BASIS-SET REMAINDER OF A GLOBAL DOUBLE HYBRID AND OF LONG-RANGE CORRELATION

Problem

A basis leaves out the pair excitations whose relative momentum exceeds a cutoff Q. For the model of Li⁺ defined below, find the second-order correlation energy that is lost

(a) with the Coulomb interaction 1/r, both in second-order Møller–Plesset theory (MP2) and in a global double hybrid;

(b) with the long-range interaction erf(μr)/r.

(c) Evaluate the result of (b) as μ goes from 0.5 bohr⁻¹ to infinity.

Section 1 contains a wrong attempt at (b). Sections 2 and 3 expose and locate its fault, Section 4 gives the correct solution, and Section 5 answers (c) and measures the error.

Conventions and premises

Atomic units are used: energies are in hartree, lengths in bohr, and q, Q and μ in bohr⁻¹. The electrons have the relative position r = r₁ − r₂ and the centre R = (r₁ + r₂)/2, a change of variables with unit Jacobian. The letters r, R and q also stand for the lengths of the vectors. The Fourier transform of an interaction w is W(q) = ∫ w(r) exp(−iq·r) d³r, and the inverse transform carries d³q/(2π)³. The Coulomb interaction has the transform 4π/q². For any other interaction we write W(q) = 4π f(q)/q² and call f the attenuation factor.

P1. Reference state. The two electrons form a singlet with the spatial function Φ(r₁, r₂) = φ(r₁)φ(r₂). The orbital is assumed hydrogenic, φ(r₁) = (Z³/π)^(1/2) exp(−Zr₁), with Z = 3. The same orbital is used for every method and every μ.

P2. Local pair. For the excitations that the basis misses, the pair at each R is treated as uniform and at rest. Thus Φ is replaced by its value Φ(R, R) at r = 0, and the excited states are plane waves exp(iq·r), in which the electrons carry the momenta q and −q. The excitation energy is q²/2 + q²/2 = q². Contributions from different R add.

P3. Basis. The basis holds all relative momenta up to Q and none above. In a hierarchy labelled by the cardinal number X, the cutoff is Q = κX, with an assumed κ = 3 bohr⁻¹.

P4. Methods. MP2 means the second-order energy with the full Coulomb interaction. A global double hybrid adds a_c times this energy to a self-consistent hybrid part, with an assumed a_c = 0.25. The long-range method evaluates the second-order energy with w(r) = erf(μr)/r. All other parts of the energy are taken as converged in the basis.

The remainder is the energy in the finite basis minus the energy in the complete basis, Δ(Q) = E(Q) − E(∞). By P2 it is proportional to the probability density n₀ of finding the electrons at r = 0, and we define the tail integrand g by

Δ(Q) = n₀ ∫_Q^∞ g(q) dq.   (1)

By P1,

n₀ = ∫ Φ(R, R)² d³R = 4π (Z³/π)² ∫₀^∞ R² exp(−4ZR) dR = Z³/(8π),   (2)

which is 1.07 bohr⁻³. All formulas below rest on P1 to P4, and all numbers are those of this model of Li⁺.

1. The attempt (WRONG)

This attempt reaches a wrong answer to (b). Its lines are labelled A1 to A5.

Step 1. For the Coulomb interaction the matrix element to a plane wave is 4π/q² per unit reference amplitude, and the excitation energy is q². A shell of thickness dq has the weight 4πq² dq/(2π)³. Second-order perturbation theory gives

g_C(q) = [4πq²/(2π)³] (4π/q²)²/q² = 8q⁻⁴,   Δ_C = 8n₀/(3Q³).   (A1)

Step 2. The global double hybrid multiplies the second-order energy by a_c, so

g_DH(q) = a_c · 8q⁻⁴,   Δ_DH = a_c Δ_C.   (A2)

Step 3. For the long-range interaction put u(r) = r w(r) = erf(μr), so that u(0) = 0 and u′(r) = (2μ/√π) exp(−μ²r²). The angular integration gives W(q) = (4π/q) ∫₀^∞ u(r) sin(qr) dr, understood with a convergence factor exp(−ηr) and η → 0. One integration by parts leaves the cosine transform of a Gaussian:

W(q) = (4π/q²) ∫₀^∞ u′(r) cos(qr) dr = (4π/q²) exp(−q²/(4μ²)).   (A3)

The attenuation factor is therefore f(q) = exp(−q²/(4μ²)).

Step 4. The attempt now attaches f to the Coulomb integrand in the way that a_c was attached in Step 2:

g_wr(q) = 8q⁻⁴ exp(−q²/(4μ²)).   (A4, wrong)

Step 5. It inserts this in (1), writes the Gaussian as −(2μ²/q) times its own derivative, and integrates by parts. For Q ≫ μ it keeps the boundary term:

Δ_wr ≈ 16 n₀ μ² Q⁻⁵ exp(−Q²/(4μ²)).   (A5, wrong)

2. The symptom

The remainder obtained from (A4) tends to Δ_C as μ → ∞, tends to zero as μ → 0, and falls faster than any power of Q. These three properties would hold with any positive power of f in the integrand, so they cannot decide which power is right. The following two tests do decide it.

First test: a constant attenuation. Take w = λ/r with a real constant λ, so that f = λ. The rule of Step 4 gives the remainder λΔ_C, which is linear in the strength of the perturbation. A second-order energy is quadratic in that strength.

For λ = −1 the rule even gives a negative remainder, which means that adding excited states would raise the second-order energy. Each added state contributes minus a squared matrix element divided by the positive excitation energy q², so it cannot raise that energy. The rule of Step 4 is therefore false.

Second test: a sum rule for the actual interaction. Each second-order term has the magnitude W²/q². Multiplying it by q⁴ gives q²W², which is the squared modulus of the transform of ∇w. If ∇w is square integrable, Parseval's theorem then requires the function g, taken over all q > 0, to satisfy

∫₀^∞ q⁴ g(q) dq = ∫ |∇w|² d³r.   (3)

The right side can be found without a Fourier transform. With w = u/r we have r w′ = u′ − u/r, and

(u′ − u/r)² = u′² − d(u²/r)/dr.

For u = erf(μr) the quantity u²/r vanishes both at r = 0 and at infinity. Hence

∫ |∇w|² d³r = 4π ∫₀^∞ u′² dr = 16μ² ∫₀^∞ exp(−2μ²r²) dr = 4√(2π) μ.   (4)

With the integrand (A4), the left side of (3) is instead

8 ∫₀^∞ exp(−q²/(4μ²)) dq = 8√π μ.   (5)

At μ = 0.5 bohr⁻¹ the required value (4) is 5.01 bohr⁻¹, whereas (5) gives 7.09 bohr⁻¹. The attempt exceeds the sum rule by the factor √2 at every finite μ. The integral of a Gaussian of fixed height is proportional to its width, so the Gaussian in (A4) is too wide by √2.

3. The faulty line

The fault is in (A4): the attenuated interaction has not been squared. Lines (A1) to (A3) are correct, and (A5) inherits the fault.

The factor q⁻⁴ in (A1) comes from the square (4π/q²)², since the q² of the shell cancels the q² of the excitation energy. Replacing 4π/q² by 4πf/q² changes both factors of that square. The weight a_c multiplies an energy and enters once, but f multiplies the interaction and enters twice. The line should read

g_lr(q) = 8q⁻⁴ f(q)² = 8q⁻⁴ exp(−q²/(2μ²)).

The surplus in (A4) follows from the identity f = f² + f(1 − f). Here 1 − f is the attenuation factor of the short-range complement erfc(μr)/r. The attempt thus adds to the long-range energy a term with one long-range and one short-range matrix element, which by P4 does not belong to the method.

4. The mended derivation

The tail integrand for a general interaction

The relative motion has the reduced mass 1/2, so its kinetic energy operator is −∇². Let t(q) be the Fourier transform, with respect to r, of the first-order wave function at a given R. By P2 the first-order equation for q > Q reads q² t(q) + W(q) Φ(R, R) = 0, so

t(q) = −Φ(R, R) W(q)/q².   (6)

This amplitude contains the interaction once. The second-order energy is the matrix element of w between the reference and the first-order function, which brings in the interaction a second time. By Parseval's theorem the missing momenta contribute, per unit volume of R,

∫_(q>Q) Φ(R, R) W(q) t(q) d³q/(2π)³ = −Φ(R, R)² ∫_(q>Q) [W(q)²/q²] d³q/(2π)³.

The remainder is the negative of this contribution, integrated over R. The integral over R gives n₀ by (2), and the integral over the directions of q gives 4πq². Comparison with (1) yields

g(q) = W(q)²/(2π²) = 8 f(q)² q⁻⁴.   (7)

This integrand is non-negative and quadratic in the interaction, so it passes the first test.

Answer to (a)

For MP2, f = 1, and (1), (2) and (7) give

Δ_C = 8n₀/(3Q³) = Z³/(3πκ³X³).   (8)

The global double hybrid uses the same interaction and, by P1, the same n₀. Its other parts are converged by P4, so

Δ_DH = a_c Δ_C = a_c Z³/(3πκ³X³).   (9)

The global double hybrid keeps the X⁻³ law, with a prefactor a_c times that of MP2. By (7), the same remainder would come from the scaled interaction λ/r with λ² = a_c. A constant attenuation changes the prefactor and leaves the exponent of X as it is.

Answer to (b)

With f from (A3), equation (7) gives

Δ_lr = 8n₀ ∫_Q^∞ q⁻⁴ exp(−q²/(2μ²)) dq.   (10)

The left side of (3) is now 8 ∫₀^∞ exp(−q²/(2μ²)) dq = 4√(2π) μ. This agrees with (4), so the second test is passed as well.

To evaluate (10), put q = Qy and s = Q/(√2 μ). Then

Δ_lr = Δ_C G(s),   G(s) = 3 ∫₁^∞ y⁻⁴ exp(−s²y²) dy.   (11)

The integral shows that G(0) = 1 and that G decreases as s grows. Two integrations by parts give

G(s) = exp(−s²) − 2s² ∫₁^∞ y⁻² exp(−s²y²) dy,

∫₁^∞ y⁻² exp(−s²y²) dy = exp(−s²) − √π s erfc(s).

Combining them gives the closed form

G(s) = (1 − 2s²) exp(−s²) + 2√π s³ erfc(s).   (12)

For large Q, write the Gaussian in (10) as −(μ²/q) times its own derivative and integrate by parts:

Δ_lr = B − 40 n₀ μ² ∫_Q^∞ q⁻⁶ exp(−q²/(2μ²)) dq,

B = 8 n₀ μ² Q⁻⁵ exp(−Q²/(2μ²)).

The subtracted term is positive. Since q⁻⁶ < Q⁻² q⁻⁴ for q > Q, it is smaller than (5μ²/Q²) Δ_lr. Therefore

B/(1 + 5μ²/Q²) < Δ_lr < B.   (13)

The ratio of the two bounds tends to 1 as Q/μ grows, and the answer to (b) is

Δ_lr ≈ 8 n₀ μ² Q⁻⁵ exp(−Q²/(2μ²))   for Q ≫ μ.   (14)

By the upper bound, Qⁿ Δ_lr tends to zero for every n at any fixed finite μ. The long-range remainder of the model falls faster than any power of Q, and hence of X.

In the opposite regime, the expansion of (12) is G(s) = 1 − 3s² + O(s³), so

Δ_lr ≈ Δ_C [1 − 3Q²/(2μ²)]   for μ ≫ Q.   (15)

At fixed Q the Coulomb remainder (8) is recovered as μ → ∞.

Consequence for extrapolation

Let E_X and E_Y be the energies for two cardinal numbers X > Y, with the remainders Δ_X and Δ_Y. Eliminating a term proportional to X⁻³ gives the two-point formula and its error:

E_ext = (X³E_X − Y³E_Y)/(X³ − Y³),

E_ext − E(∞) = (X³Δ_X − Y³Δ_Y)/(X³ − Y³).   (16)

For MP2 and for the global double hybrid, X³Δ_X is constant by (8) and (9). The error (16) then vanishes, whatever the value of a_c.

For the long-range method, X³Δ_X is proportional to G(s), which decreases as X grows. The error (16) is then negative, so the extrapolated energy lies below the complete-basis limit. With μ = 2 bohr⁻¹, Y = 2 and X = 3, it lies below by 1.39 × 10⁻⁵ hartree. The unextrapolated energy at X = 3 lies above the limit by 1.90 × 10⁻⁸ hartree, so in this case the X⁻³ extrapolation enlarges the error.

5. Answer to (c) and the size of the error

General form of the error

The integrand (A4) is the correct integrand with μ replaced by √2 μ. The attempt therefore computes the remainder of a different interaction, erf(√2 μr)/r, and its integral in closed form is

Δ_wr = Δ_C G(s/√2).   (17)

We measure the error by the ratio ρ = Δ_wr/Δ_lr and by the excess D = Δ_wr − Δ_lr. Both are evaluated from (11), (12) and (17), so that they contain the effect of the missing square and no error from the large-Q expansion.

For q > Q we have f(q) < f(Q), and hence f(q)² < f(Q) f(q). Integrating this inequality with the weight 8n₀q⁻⁴ gives

ρ > exp(Q²/(4μ²)) > 1.   (18)

The attempt overestimates the remainder at every finite μ. For Q ≫ μ, dividing (A5) by (14) gives

ρ ≈ 2 exp(Q²/(4μ²)).   (19)

The wrong answer thus has twice the correct prefactor and half the correct exponent.

The excess is

D = 8n₀ ∫_Q^∞ q⁻⁴ f(1 − f) dq < Δ_C/4,   (20)

where the bound follows from f(1 − f) ≤ 1/4. For μ ≫ Q, the expansion of G gives

ρ ≈ 1 + 3Q²/(4μ²),   D ≈ 2n₀/(μ²Q).   (21)

In this regime the attempt yields half of the leading departure from the Coulomb remainder shown in (15). At μ = ∞ the error disappears, because f = f² = 1.

Numbers for the Li⁺ model

Take X = 2, so that Q = 6.0 bohr⁻¹. The MP2 remainder (8) is 0.0133 hartree, and the remainder (9) of the global double hybrid is 0.00332 hartree. In the table, μ is in bohr⁻¹, and the remainders and the excess are in hartree.

μ | Δ_lr (correct) | Δ_wr (wrong) | ratio ρ | excess D
0.5 | 1.44 × 10⁻³⁵ | 1.20 × 10⁻¹⁹ | 8.35 × 10¹⁵ | 1.20 × 10⁻¹⁹
1 | 1.49 × 10⁻¹¹ | 2.17 × 10⁻⁷ | 1.46 × 10⁴ | 2.17 × 10⁻⁷
2 | 3.30 × 10⁻⁵ | 4.86 × 10⁻⁴ | 14.7 | 4.53 × 10⁻⁴
4 | 0.00211 | 0.00478 | 2.26 | 0.00267
8 | 0.00756 | 0.00976 | 1.29 | 0.00220
16 | 0.0112 | 0.0121 | 1.08 | 9.05 × 10⁻⁴
∞ | 0.0133 | 0.0133 | 1 | 0

At μ = 0.5 bohr⁻¹ the leading form (14) gives 1.49 × 10⁻³⁵ hartree, which is 1.034 times the tabulated Δ_lr, within the limits set by (13). The wrong form (A5) gives 1.28 × 10⁻¹⁹ hartree. Their quotient (19) is 8.62 × 10¹⁵, against the tabulated ratio of 8.35 × 10¹⁵.

Down the table the ratio falls towards 1, while the excess first rises and then falls. A numerical maximisation of D between μ = 2 and 8 bohr⁻¹ locates the peak at μ = 4.91 bohr⁻¹. There D = 0.00285 hartree, or 21.5 percent of the MP2 remainder, in agreement with the bound (20).

Effect on the choice of basis

Suppose that the long-range remainder at μ = 2 bohr⁻¹ must be below 10⁻⁶ hartree. Both the correct and the wrong remainder decrease as X grows, so it suffices to find the first cardinal number at which each meets this tolerance. The remainders below are in hartree.

X | Δ_lr (correct) | Δ_wr (wrong)
2 | 3.30 × 10⁻⁵ | 4.86 × 10⁻⁴
3 | 1.90 × 10⁻⁸ | 5.12 × 10⁻⁶
4 | 1.86 × 10⁻¹² | 2.71 × 10⁻⁸

The correct remainder meets the tolerance at X = 3. The wrong remainder first meets it at X = 4, so the missing square calls for a basis one cardinal number larger than the model needs.

The comparison with the tolerance is drawn in the figure, which shows the remainders (8), (9), (11) and (17) against X, treated as continuous, for κ = 3 bohr⁻¹, a_c = 0.25 and μ = 2 bohr⁻¹. MP2 and the global double hybrid both follow the X⁻³ law, a constant factor a_c apart, and stay far above the tolerance of 10⁻⁶ hartree over the whole range. The correct long-range remainder falls faster than any power and crosses the tolerance between X = 2 and 3, whereas the wrong one, with half the exponent, crosses it only between X = 3 and 4.

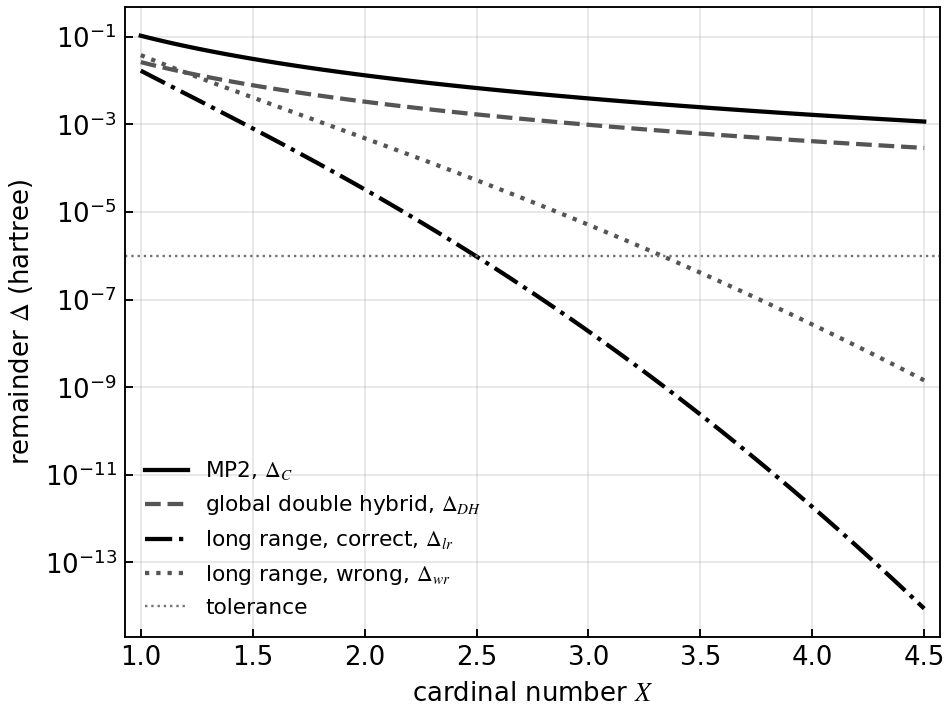

